# One vibrating particle, cooled as a ring of beads

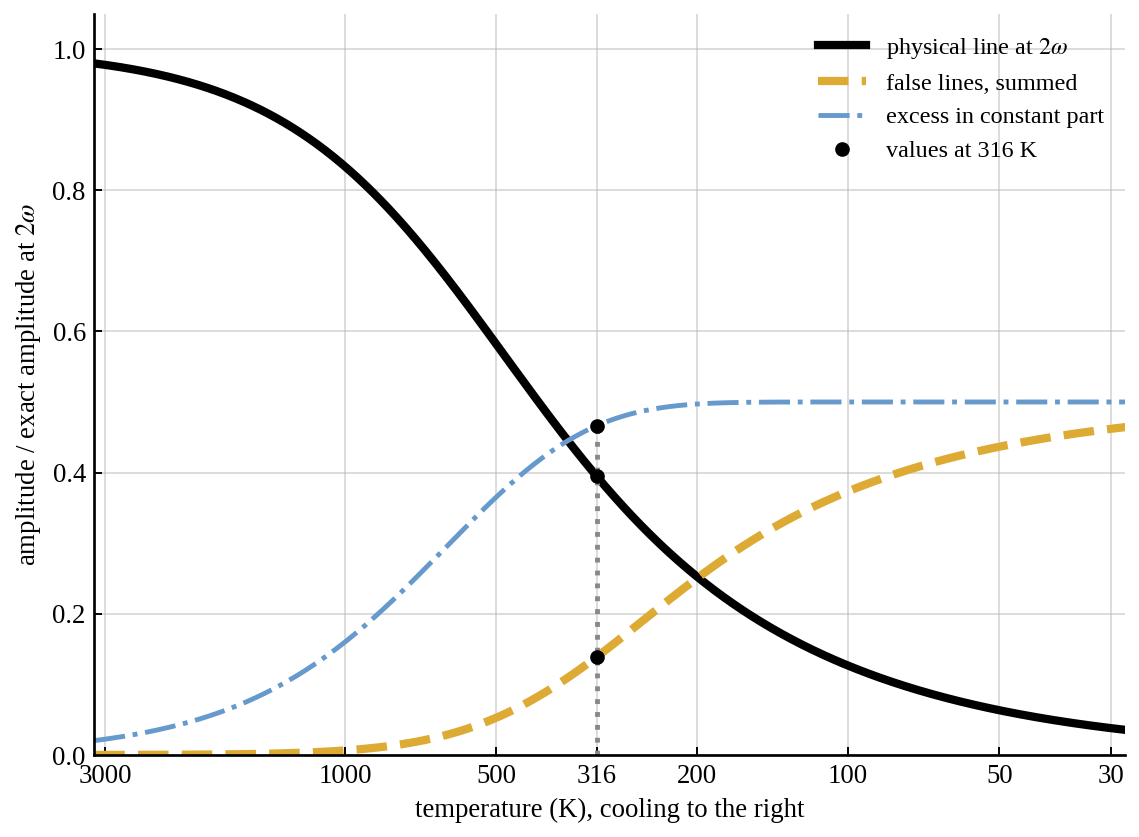

Follow one model particle on a spring of angular frequency $\omega$, from left to right. Ring-polymer dynamics replaces this quantum particle by a closed chain of classical beads, here infinitely many. The curves compare how its squared position stays correlated in time with the exact (Kubo) result, which oscillates only at $2\omega$.

**Hot.** The links are stiff and the ring is tiny, so it swings as one particle. The black curve starts near 1.

**Cooling.** The ring's centre has only thermal motion, so its amplitude in this correlation falls as $T^2$. Zero-point motion makes the exact amplitude fall only as $T$ in the cold. Their ratio then falls as $T$: compare black at 100 K and 50 K.

Meanwhile the links soften and waves stir the ring. The squared position counts them too, which adds the yellow false lines.

**Cold.** Each motion of the ring, at its own frequency $\Omega$, contributes as $\cos^2\Omega t=\tfrac12(1+\cos2\Omega t)$: half never oscillates. The true oscillator, settled in its ground state, has no such constant half. Hence the blue plateau.

The correlation starts correctly at $t=0$, so the three curves always sum to 1. Where black meets yellow, blue is almost level, and the two share the rest equally. Predict their height, then check it.